# Strain penalty for indium on the m-plane and the c-plane

## Setting and conventions

I take a laterally uniform well of In$_x$Ga$_{1-x}$N, coherent with a GaN substrate that I treat as unstrained. The alloy is a linear elastic solid of hexagonal symmetry at fixed temperature $T$, with a positive definite stiffness $C_{ij}$ that does not depend on $x$. Axis 1 lies along $a$, axis 2 along the m-plane normal, and axis 3 along the hexagonal axis $c$. I use Voigt notation with engineering shears, count tension as positive and sum over repeated indexes $i,j$.

The total strain $\varepsilon_i$ is measured from the GaN lattice, whose constants are $a_0$ and $c_0$. Energy densities refer to the volume of that lattice, so the volume per cation, $\Omega=\sqrt{3}\,a_0^2c_0/4$, is a constant. I take the stress-free alloy to obey Vegard's law, $a=a_0(1+\eta_a x)$ and $c=c_0(1+\eta_c x)$. For small strains the total strain is the sum of an elastic part $e_i$ and a compositional part:

$$\varepsilon_i=e_i+x\eta_i,\qquad \eta=(\eta_a,\eta_a,\eta_c,0,0,0).$$

Coherency sets the total strain in the growth plane to zero.

- On the m-plane, $\varepsilon_1=\varepsilon_3=\varepsilon_5=0$, so $e_1=-\eta_a x$ and $e_3=-\eta_c x$.
- On the c-plane, $\varepsilon_1=\varepsilon_2=\varepsilon_6=0$, so $e_1=e_2=-\eta_a x$.

The Helmholtz free energy per cation, $f$, obeys

$$df=\mu\,dx+\Omega\,\sigma_i\,d\varepsilon_i. \tag{1}$$

Here $\sigma_i$ is the stress and $\mu$ is the exchange potential, the free energy of replacing one Ga atom by one In atom at a fixed number of N atoms. The stress-free alloy has free energy $f_0(x)$ and exchange potential $\mu_0=df_0/dx$. I define the strain penalty as $\Delta\mu=\mu-\mu_0(x)$.

## Route 1: minimise the energy, then differentiate

I write $f=f_0(x)+\Omega W$, with the elastic energy density

$$W=\tfrac12\left[C_{11}(e_1^2+e_2^2)+C_{33}e_3^2+2C_{12}e_1e_2+2C_{13}(e_1+e_2)e_3+C_{44}(e_4^2+e_5^2)+C_{66}e_6^2\right],$$

where $C_{66}=(C_{11}-C_{12})/2$.

On the m-plane, a displacement that varies along axis 2 changes $e_2$, $e_4$ and $e_6$ without breaking coherency, so I minimise over these three. The shears enter as positive squares and vanish at the minimum. The terms containing $e_2$ form a square minus a remainder:

$$\tfrac12C_{11}e_2^2+(C_{12}e_1+C_{13}e_3)e_2=\tfrac12C_{11}\left(e_2+\frac{C_{12}e_1+C_{13}e_3}{C_{11}}\right)^2-\frac{(C_{12}e_1+C_{13}e_3)^2}{2C_{11}}.$$

The minimum therefore lies at $e_2=-(C_{12}e_1+C_{13}e_3)/C_{11}$. Adding the remainder to the terms without $e_2$ gives the coherent energy density

$$W_m=\tfrac12\left[Ae_1^2+Be_3^2+2De_1e_3\right], \tag{2}$$

$$A=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad B=C_{33}-\frac{C_{13}^2}{C_{11}},\qquad D=C_{13}\left(1-\frac{C_{12}}{C_{11}}\right).$$

On the c-plane the free components are $e_3$, $e_4$ and $e_5$. The shears vanish again, and with $e_2=e_1$ the energy density is $(C_{11}+C_{12})e_1^2+2C_{13}e_1e_3+\tfrac12C_{33}e_3^2$. Its minimum lies at $e_3=-2C_{13}e_1/C_{33}$ and equals

$$W_c=Me_1^2,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$

Now I change $x$ and let the well follow its minimum. The constrained strains do not change, and each free strain has $\sigma_i=\partial W/\partial e_i=0$. The work term in (1) vanishes, so $\mu$ is the derivative of $f$ along this path and $\Delta\mu=\Omega\,dW/dx$. Inserting the misfit strains gives $W_m=\tfrac12K_mx^2$ and $W_c=\tfrac12K_cx^2$, and hence

$$\Delta\mu_m=\Omega K_mx,\qquad K_m=A\eta_a^2+B\eta_c^2+2D\eta_a\eta_c, \tag{3}$$

$$\Delta\mu_c=\Omega K_cx,\qquad K_c=2M\eta_a^2. \tag{4}$$

In an exchange balance, a change from c-plane to m-plane growth thus replaces (4) by (3).

## Route 2: a Maxwell relation and the balance of forces

This time I take stress as the variable and find the penalty without using $W$. The constitutive law is

$$\varepsilon_i=S_{ij}\sigma_j+x\eta_i,$$

with $S$ the compliance matrix. By (1), the potential $g=f-\Omega\sigma_i\varepsilon_i$ obeys $dg=\mu\,dx-\Omega\,\varepsilon_i\,d\sigma_i$. Equality of its mixed second derivatives gives

$$\left(\frac{\partial\mu}{\partial\sigma_i}\right)_x=-\Omega\left(\frac{\partial\varepsilon_i}{\partial x}\right)_\sigma=-\Omega\eta_i.$$

I integrate from zero stress at fixed $x$:

$$\Delta\mu=-\Omega\left[\eta_a(\sigma_1+\sigma_2)+\eta_c\sigma_3\right]. \tag{5}$$

To find the stress I use mechanical equilibrium. In a laterally uniform stack it makes the traction on planes parallel to the interface independent of depth. The outer surface is free, so this traction is zero in the well, with or without a GaN cap.

On the m-plane this means $\sigma_2=\sigma_4=\sigma_6=0$. The coherency condition $\varepsilon_5=S_{44}\sigma_5=0$ removes the last shear stress. The other two coherency conditions read

$$S_{11}\sigma_1+S_{13}\sigma_3=-\eta_ax,\qquad S_{13}\sigma_1+S_{33}\sigma_3=-\eta_cx.$$

With $J=S_{11}S_{33}-S_{13}^2$, their solution is

$$\sigma_1=-\frac{S_{33}\eta_a-S_{13}\eta_c}{J}\,x,\qquad \sigma_3=-\frac{S_{11}\eta_c-S_{13}\eta_a}{J}\,x.$$

Equation (5) then gives

$$\Delta\mu_m=\Omega x\,\frac{S_{33}\eta_a^2+S_{11}\eta_c^2-2S_{13}\eta_a\eta_c}{J}. \tag{6}$$

On the c-plane, $\sigma_3$ and the shear stresses vanish, and coherency requires $\sigma_1=\sigma_2=-\eta_ax/(S_{11}+S_{12})$. Therefore

$$\Delta\mu_c=\frac{2\Omega\eta_a^2x}{S_{11}+S_{12}}. \tag{7}$$

To compare with Route 1, I invert the block of $C$ that connects normal strains and stresses. The vector $(1,-1,0)$ is an eigenvector with eigenvalue $C_{11}-C_{12}$. On the span of $(1,1,0)$ and $(0,0,1)$ the block acts as a two-by-two matrix with determinant $Q=C_{33}(C_{11}+C_{12})-2C_{13}^2$. Inverting the two parts gives

$$S_{11}-S_{12}=\frac{1}{C_{11}-C_{12}},\qquad S_{11}+S_{12}=\frac{C_{33}}{Q},\qquad S_{13}=-\frac{C_{13}}{Q},\qquad S_{33}=\frac{C_{11}+C_{12}}{Q}.$$

From these,

$$S_{11}=\frac{C_{11}C_{33}-C_{13}^2}{(C_{11}-C_{12})Q},\qquad J=\frac{C_{11}}{(C_{11}-C_{12})Q}.$$

It follows that $S_{33}/J=A$, $S_{11}/J=B$, $-S_{13}/J=D$ and $1/(S_{11}+S_{12})=M$. Equation (6) is therefore (3), and (7) is (4).

I recover the energy by raising the composition from zero in the coherent well. In each product $\sigma_i\,d\varepsilon_i$ one factor vanishes, so (1) gives

$$f-f_0=\int_0^x\Delta\mu_m(x')\,dx'=\tfrac12\Omega K_mx^2.$$

With $\eta_ax=-e_1$ and $\eta_cx=-e_3$, this is $\Omega$ times the energy density (2).

## Which plane has the smaller penalty

I define the components of $C_{ij}\eta_j$ as

$$t_a=(C_{11}+C_{12})\eta_a+C_{13}\eta_c,\qquad t_c=2C_{13}\eta_a+C_{33}\eta_c,$$

and put $K_0=2t_a\eta_a+t_c\eta_c$. The m-plane well has a single nonzero total strain, $\varepsilon_2$, in terms of which

$$W=\tfrac12K_0x^2-xt_a\varepsilon_2+\tfrac12C_{11}\varepsilon_2^2.$$

Minimising gives $K_m=K_0-t_a^2/C_{11}$. The same step with $\varepsilon_3$ on the c-plane gives $K_c=K_0-t_c^2/C_{33}$, so

$$K_c-K_m=\frac{t_a^2}{C_{11}}-\frac{t_c^2}{C_{33}}.$$

The difference vanishes when both stiffness and misfit are isotropic. For positive $\eta_a$, $\eta_c$ and $C_{13}$, both $t_a$ and $t_c$ are positive, and $K_m<K_c$ is equivalent to

$$\frac{\eta_c}{\eta_a}<r_*=\frac{(C_{11}+C_{12})\sqrt{C_{33}}-2C_{13}\sqrt{C_{11}}}{C_{33}\sqrt{C_{11}}-C_{13}\sqrt{C_{33}}}.$$

The denominator is positive because positive definiteness requires $C_{11}C_{33}>C_{13}^2$.

## A model well

I use the compiled GaN values $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa (Oses 2018, temperature not stated) at every composition and temperature. The other parameters are assumed: $C_{12}$ = 140 GPa, $C_{13}$ = 100 GPa, $\eta_a$ = 0.11, $\eta_c$ = 0.10 and $\Omega$ = 23 Å³. The results below belong to this model.

The moduli are $A$ = 340 GPa, $B$ = 372 GPa, $D$ = 64.1 GPa and $M$ = 480 GPa. They give $\Omega K_m$ = 1.33 eV and $\Omega K_c$ = 1.67 eV. The misfit ratio, 0.909, lies below $r_*$ = 1.13, so the m-plane penalty is the smaller one, with $K_m/K_c$ = 0.796. Setting $\eta_c=\eta_a$ would give 0.876, so elastic anisotropy and misfit anisotropy both lower the ratio here.

How far can the misfit ratio rise before the m-plane loses its advantage? The plot shows $K_m/K_c$ against $\eta_c/\eta_a$ for the model stiffness and for an isotropic one with the same $C_{11}$ and $C_{12}$, in which $C_{33}=C_{11}$ and $C_{13}=C_{12}$. Both curves rise with the misfit ratio, but the model curve lies lower, so the penalties become equal at $r_*$ = 1.13 instead of at 1, further from the assumed ratio of 0.909.

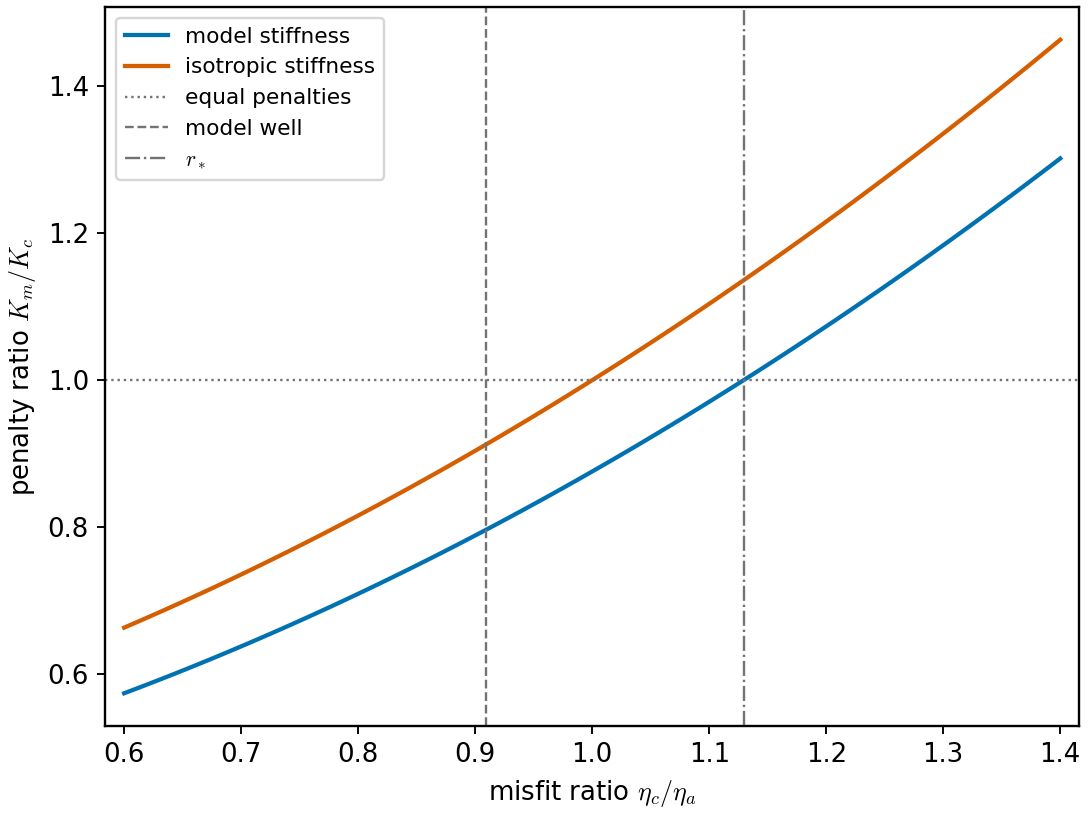

To connect the penalty to growth, I assume exchange equilibrium with an ideal vapour of In and Ga atoms at the interface:

$$\mu_0(x)+\Omega Kx=\mu^\circ(T)+k_BT\ln\frac{p_{\mathrm{In}}}{p_{\mathrm{Ga}}}.$$

Here $K$ is $K_m$ or $K_c$, the $p$ are partial pressures, and $\mu^\circ$ is the difference of the standard chemical potentials of the two gases. At equal $x$ and $T$, both $\mu_0$ and $\mu^\circ$ cancel between the orientations:

$$\rho\equiv\frac{(p_{\mathrm{In}}/p_{\mathrm{Ga}})_m}{(p_{\mathrm{In}}/p_{\mathrm{Ga}})_c}=\exp\left[-\frac{\Omega(K_c-K_m)x}{k_BT}\right].$$

At $T$ = 1000 K I obtain:

| $x$ | $\Delta\mu_m$ (meV) | $\Delta\mu_c$ (meV) | $\rho$ |
|---|---|---|---|
| 0.05 | 66.4 | 83.3 | 0.821 |
| 0.15 | 199 | 250 | 0.554 |
| 0.25 | 332 | 417 | 0.373 |

To compare compositions under the same vapour, I take a regular solution with mixing enthalpy $wx(1-x)$ per cation and an assumed $w$ = 0.25 eV. Then $\mu_0=\text{const}+k_BT\ln[x/(1-x)]-2wx$, and the two compositions satisfy

$$k_BT\ln\frac{x_m}{1-x_m}+(\Omega K_m-2w)x_m=k_BT\ln\frac{x_c}{1-x_c}+(\Omega K_c-2w)x_c.$$

Since $\Omega K_m>2w$, the left side increases with $x_m$ and the root is unique. A vapour that gives $x_c$ = 0.15 gives $x_m$ = 0.185 in the model.

## What each route assumes

**Both routes** assume a flat, uniform, coherent well on an unstrained substrate, small strains, hexagonal linear elasticity and Vegard's law. Their free energy consists of a bulk chemical part and an elastic part, with no surface, interface or electrostatic term. The vapour equilibrium and the regular solution enter after (3) and (4) have been derived.

**Route 1** assumes that the unconstrained strains take the values that minimise $W$. Positive definiteness makes the stationary point a minimum, and zero traction follows as a result. Constant stiffness enters at the differentiation. If $C$ depends on $x$, (2) still holds at each composition, and the penalty gains the term $\tfrac12\Omega x^2\,dK/dx$.

**Route 2** assumes that composition and stress change reversibly, so that $g$ is a state function with continuous second derivatives. It takes zero traction from force balance and the free surface, and it needs $S$ and its in-plane block to be invertible. Constant compliance enters in the Maxwell relation. If $S$ depends on $x$, the derivative $\partial\varepsilon_i/\partial x$ gains $(dS_{ij}/dx)\sigma_j$, and (5) gains $-\tfrac12\Omega\,\sigma_i(dS_{ij}/dx)\sigma_j$.

To compare these two added terms, I write $\hat S$, $\hat\eta$ and $\hat\sigma$ for the in-plane parts. Then $\hat\sigma=-x\hat S^{-1}\hat\eta$ and $K=\hat\eta^{\mathsf T}\hat S^{-1}\hat\eta$. Differentiating the inverse matrix gives

$$x^2\frac{dK}{dx}=-\hat\sigma^{\mathsf T}\,\frac{d\hat S}{dx}\,\hat\sigma,$$

so the added terms are equal, and the two routes also agree when the stiffness varies with composition.